# When do buckled dimers lose their pattern?

**Student:** On a (001) semiconductor surface with dimer rows, each dimer tilts one way or the other. That is a question of bonds and atoms. Why should a spin model tell me the temperature at which the tilt pattern is lost?

**Lecturer:** Because the pattern consists of two-valued choices. Let me state the premises of our model surface. It is clean, flat and infinite. Every dimer stays buckled, and its two senses have equal energy when it is isolated. Only nearest neighbours interact, along a row and across to the adjacent row, with couplings that do not depend on temperature.

Let $m$ count dimers along a row and $n$ count rows. Put $\sigma_{m,n}=+1$ if the right-hand atom is the upper one and $-1$ if the left-hand atom is. The energy is

$$E=-J\sum_{m,n}\sigma_{m,n}\sigma_{m+1,n}-J'\sum_{m,n}\sigma_{m,n}\sigma_{m,n+1},$$

with each pair counted once. A pair along the row in its unfavoured arrangement therefore costs $2|J|$, and a pair across the rows costs $2|J'|$. Both couplings are nonzero.

## Problem 1: patterns and signs

**Lecturer:** Find the signs of $J$ and $J'$ that give p(2×2) and c(4×2) as ground states. Then show that the partition function depends on $|J|$ and $|J'|$ alone.

### Solution

**Student:** Both patterns alternate along the row, so $J<0$. But then I have an antiferromagnet, and you will want to use results for ferromagnets.

**Lecturer:** First finish the patterns. Let $a$ be the surface lattice constant. Dimers in a row are $a$ apart, and rows are $2a$ apart. Alternation gives a period $2a$ along the row.

- If $J'>0$, adjacent rows tilt in step. The period across the rows is $2a$, and the pattern is p(2×2).
- If $J'<0$, adjacent rows tilt oppositely. The period across the rows is $4a$. A shift by one row and one dimer reverses the tilt twice and restores the pattern, so the cell is centred: c(4×2).

Now let $s=J/|J|$ and $s'=J'/|J'|$, and define

$$\tau_{m,n}=s^{m}\,s'^{\,n}\,\sigma_{m,n}.$$

Since $s^{2m+1}=s$, we have $\sigma_{m,n}\sigma_{m+1,n}=s\,\tau_{m,n}\tau_{m+1,n}$, and likewise across the rows with $s'$. Therefore

$$E=-|J|\sum\tau_{m,n}\tau_{m+1,n}-|J'|\sum\tau_{m,n}\tau_{m,n+1}.$$

Each set of $\sigma$ corresponds to one set of $\tau$, so the partition function is that of a ferromagnet.

**Student:** So c(4×2) and p(2×2) would disorder at the same temperature? They are different structures.

**Lecturer:** They do if the magnitudes $|J|$ and $|J'|$ agree. In the variables $\tau$, either perfect pattern is "all equal", and the energies are identical. Long-range order means that $\langle\tau_0\tau_r\rangle$ stays positive as the distance $r$ goes to infinity.

From here on, $K=|J|/kT$ and $K'=|J'|/kT$, with $k$ the Boltzmann constant.

## Problem 2: the partition function as a sum over loops

**Lecturer:** Take a finite block of $N$ dimers with free edges, $B$ bonds along rows and $B'$ bonds across rows. Write $Z$ as a sum over sets of bonds.

### Solution

**Student:** I would sum over all $2^N$ tilt patterns. What do bonds have to do with it?

**Lecturer:** A product $\tau\tau'$ is $+1$ or $-1$, so each Boltzmann factor splits:

$$e^{K\tau\tau'}=\cosh K\,(1+\tau\tau'\tanh K).$$

Multiply out the brackets. Each term selects some bonds. When you sum over a dimer's $\tau=\pm1$, an odd power of $\tau$ gives 0 and an even power gives 2. A term survives if every dimer touches an even number of selected bonds. I call such a selection an even set. It consists of closed loops, or it is empty. Hence

$$Z=2^N\cosh^{B}K\,\cosh^{B'}K'\;G,\qquad G=\sum_{\text{even sets}}\tanh^{\ell}K\,\tanh^{\ell'}K',$$

where $\ell$ and $\ell'$ count the selected bonds along and across the rows.

**Student:** Show me on something I can count.

**Lecturer:** Take four dimers, two in each of two rows. There are two bonds of each kind. The even sets are the empty one and the full square, so

$$Z=2^4\cosh^2K\cosh^2K'\,(1+\tanh^2K\tanh^2K').$$

**Student:** And with the original signs, $J<0$ and $J'>0$?

**Lecturer:** The square contains two bonds of each kind, so each sign enters squared. The result is unchanged, as Problem 1 requires.

## Problem 3: the same loops as domain walls

**Lecturer:** Show that the loop sum $G$ also describes a second dimer lattice at other couplings $\tilde K,\tilde K'$. Find these couplings and the relation between the two free energies.

### Solution

**Student:** A second lattice? I have one surface.

**Lecturer:** The second lattice is a calculating device. Put a spin $\mu=\pm1$ in each cell of the block, and fix all spins outside at $+1$. Neighbouring $\mu$ couple with $\tilde K$ along the rows and $\tilde K'$ across them. Wherever two neighbours differ, draw the original bond that separates them. These drawn bonds are the domain walls. They form an even set, and each even set arises from one choice of the $\mu$.

**Student:** Then a wall piece running along the row carries $\tilde K$.

**Lecturer:** Look at which spins it separates. They lie on its two sides, so they are neighbours *across* the rows. The piece carries $\tilde K'$. This exchange matters when the couplings differ.

Start from all $\mu=+1$, which has weight $e^{B\tilde K'+B'\tilde K}$. Each wall piece turns a factor $e^{\tilde K'}$ into $e^{-\tilde K'}$, or $e^{\tilde K}$ into $e^{-\tilde K}$. So

$$\tilde Z=e^{B\tilde K'+B'\tilde K}\sum_{\text{even sets}}e^{-2\tilde K'\ell}\,e^{-2\tilde K\ell'}.$$

The sum equals $G$ if

$$e^{-2\tilde K'}=\tanh K,\qquad e^{-2\tilde K}=\tanh K'.$$

From the first equation,

$$\sinh2\tilde K'=\tfrac12(\coth K-\tanh K)=\frac{1}{\sinh2K},$$

and in the same way $\sinh2\tilde K=1/\sinh2K'$.

**Student:** The edges of the two blocks are treated differently. Doesn't that spoil the comparison?

**Lecturer:** Not per dimer. Changing the edge conditions changes $\ln Z$ by at most an amount proportional to the perimeter, and perimeter divided by area goes to zero for a large block. Let $f(K,K')$ be the limit of $(\ln Z)/N$. In that limit $B/N$, $B'/N$ and the number of cells per dimer all go to 1. Eliminating $G$ gives

$$f(K,K')=\ln(2\cosh K\cosh K')-\tilde K-\tilde K'+f(\tilde K,\tilde K').$$

Insert $-\tilde K-\tilde K'=\tfrac12\ln(\tanh K\tanh K')$ and use $2\sinh K\cosh K=\sinh2K$:

$$f(K,K')=f(\tilde K,\tilde K')+\tfrac12\ln(\sinh2K\,\sinh2K').$$

This is the Kramers–Wannier duality for unequal couplings.

## Problem 4: the transition condition

**Lecturer:** Use the duality to find where long-range order is lost. You may use two theorems for the infinite rectangular ferromagnet without a field.

1. *From the solution of Onsager and Yang:* for fixed nonzero $|J|$ and $|J'|$ there is one transition temperature, with long-range order below it and none above it. The function $f$ is non-analytic at the transition points $(K,K')$ and analytic at all other positive couplings.
2. *Griffiths' inequality:* raising a ferromagnetic coupling does not lower any pair correlation $\langle\tau_0\tau_r\rangle$.

### Solution

**Student:** Easy. There is one transition, duality maps it to itself, so $K=\tilde K$ and we are done.

**Lecturer:** That works for $K=K'$. For unequal couplings the dual point generally has another ratio $\tilde K/\tilde K'$. It belongs to another surface, which has its own transition temperature. So one transition per surface does not yet force the point to be its own dual.

**Student:** Then the argument is broken.

**Lecturer:** It needs one more step. Write $P=\sinh2K\sinh2K'$, and let $A=(K,K')$ be a transition point. The duality map and its inverse are analytic, and so is $\ln P$ for positive couplings. Hence $f$ is non-analytic at the dual point $\tilde A$ too, and $\tilde A$ is a transition point.

Suppose $P>1$ at $A$. Then

$$\sinh2\tilde K=\frac{1}{\sinh2K'}<\sinh2K,\qquad \sinh2\tilde K'=\frac1{\sinh2K}<\sinh2K'.$$

So $\tilde A$ is smaller than $A$ in both couplings. Now cool the surface $\tilde A$ slightly, which raises both of its couplings by a common factor. It becomes ordered. Heat the surface $A$ slightly, which lowers both of its couplings by a common factor. It becomes disordered. If the changes are small enough, the heated $A$ still has the larger couplings of the two.

**Student:** And then Griffiths says that the one with larger couplings must be ordered as well.

**Lecturer:** Yes, which is a contradiction. If $P<1$, then $\tilde A$ is the larger one, and the same argument applies with the roles exchanged. What remains is $P=1$:

$$\boxed{\;\sinh\frac{2|J|}{kT_c}\,\sinh\frac{2|J'|}{kT_c}=1\;}$$

The left side falls steadily with rising temperature, from infinity to zero, so this equation has one root. The pattern, c(4×2) or p(2×2), has long-range order for $T<T_c$ and none for $T>T_c$.

**Student:** I still think a strong coupling along the rows should be enough. The rows order first, and a weak $J'$ merely aligns them.

**Lecturer:** Test that on the condition. Hold $|J|$ and any temperature $T>0$ fixed, and let $|J'|$ go to zero. The second factor goes to zero and the first stays finite, so the product drops below 1. The surface is then disordered at that $T$. Hence $T_c$ goes to zero with $|J'|$, whatever the value of $|J|$.

## Problem 5: the isotropic reference case

**Lecturer:** Set $|J|=|J'|$. Find $T_c$, first in general and then for an assumed coupling of 10 meV. Find how well neighbouring dimers still match at $T_c$. Finally, compare with unequal couplings of the same sum.

### Solution

**Student:** The condition becomes $\sinh^2(2|J|/kT_c)=1$. The argument is positive, so $\sinh(2|J|/kT_c)=1$. The inverse function gives $2|J|/kT_c=\ln(1+\sqrt2)$.

**Lecturer:** Therefore

$$kT_c=\frac{2|J|}{\ln(1+\sqrt2)},$$

or $kT_c/|J|=$ 2.269. For the assumed coupling, $T_c$ is 263 K. This is the temperature of the model surface, for either sign of $J'$.

**Student:** That looks too low. Reversing one dimer in the perfect pattern breaks four bonds and costs $8|J|$. At $T_c$ its Boltzmann factor is $e^{-8|J|/kT_c}=(1+\sqrt2)^{-4}$, which is 0.0294. How can so rare an event destroy the order?

**Lecturer:** That price holds for an isolated reversal. Reverse a neighbour of the reversed dimer as well. The bond between them is restored and three others break, so the number of broken bonds rises from four to six. The second reversal costs $4|J|$, half the price of the first. Reversals are not independent, and your single factor does not count the larger domains.

**Student:** But above $T_c$ each dimer is then random with respect to its neighbour.

**Lecturer:** Let us calculate that at $T_c$. With $K=K'$ the duality reads $f(K)=f(\tilde K)+\ln\sinh2K$, where $f(K)$ stands for $f(K,K)$. Differentiating $\sinh2K\sinh2\tilde K=1$ at $K=\tilde K$ gives $d\tilde K/dK=-1$. I also take from Onsager's solution that the energy is continuous at the transition, so $f'$ has one value there. Then

$$f'(K_c)=-f'(K_c)+2\coth2K_c .$$

Since $\sinh2K_c=1$, we have $\coth2K_c=\sqrt2$, and so $f'(K_c)=\sqrt2$. By its definition, $f'$ is the sum of the two bond averages per dimer, one along and one across the rows. They are equal by symmetry, so

$$\langle\tau\tau'\rangle=\frac1{\sqrt2}\quad\text{for nearest neighbours at }T_c.$$

The fraction of bonds in the favoured arrangement is $\tfrac12(1+1/\sqrt2)$, which is 0.854. Random neighbours would give $\tfrac12$. By the continuity of the energy, this local match also persists just above $T_c$. What vanishes there is the correlation between distant dimers.

**Student:** Fine. But why take equal couplings as the reference? Is it more than convenience?

**Lecturer:** It marks an upper bound. Rewrite the product:

$$\sinh\frac{2|J|}{kT}\sinh\frac{2|J'|}{kT}=\frac12\left[\cosh\frac{2(|J|+|J'|)}{kT}-\cosh\frac{2(|J|-|J'|)}{kT}\right].$$

Hold the sum $|J|+|J'|$ fixed. At each temperature the product is largest for $|J|=|J'|$. At the isotropic $T_c$, a surface with unequal couplings therefore has a product below 1 and is already disordered. Its own $T_c$ is lower.

**Student:** Give me a case.

**Lecturer:** Assume 16 meV along the rows and 4 meV across them, which has the same sum as before. The root of the boxed condition is 230 K, against 263 K for equal couplings.

The boxed condition is met where the product of the two hyperbolic sines falls to 1. The plot shows this product against temperature for couplings of 10 meV in both directions and for the pair of 16 meV and 4 meV. The curve for unequal couplings lies below the other throughout the plotted range, so it reaches 1 at the lower temperature.

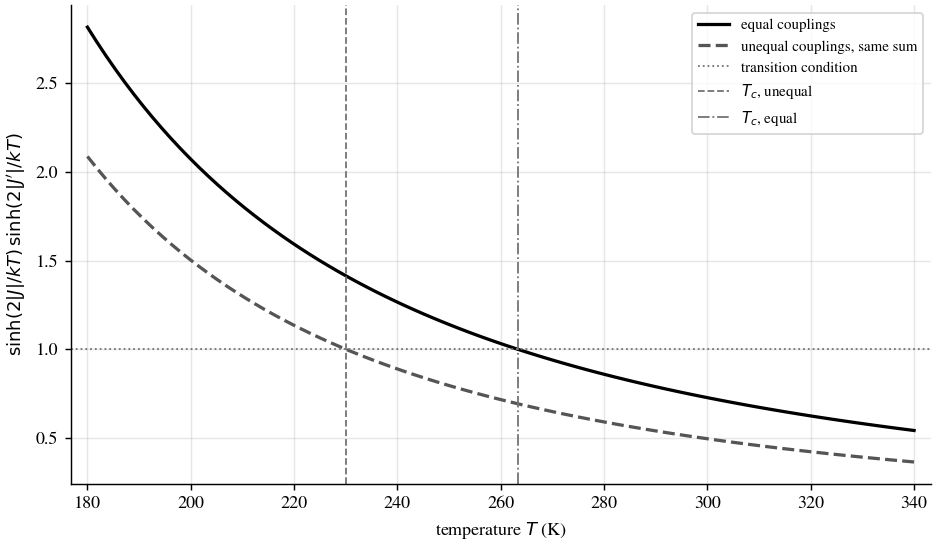

**Student:** One last objection. Suppose someone gives me the cost $w$ of one broken bond and calls that the coupling.

**Lecturer:** Then $w=2|J|$ in our convention, and the isotropic result reads $kT_c=w/\ln(1+\sqrt2)$. Putting $w$ in the place of $|J|$ would double the temperature.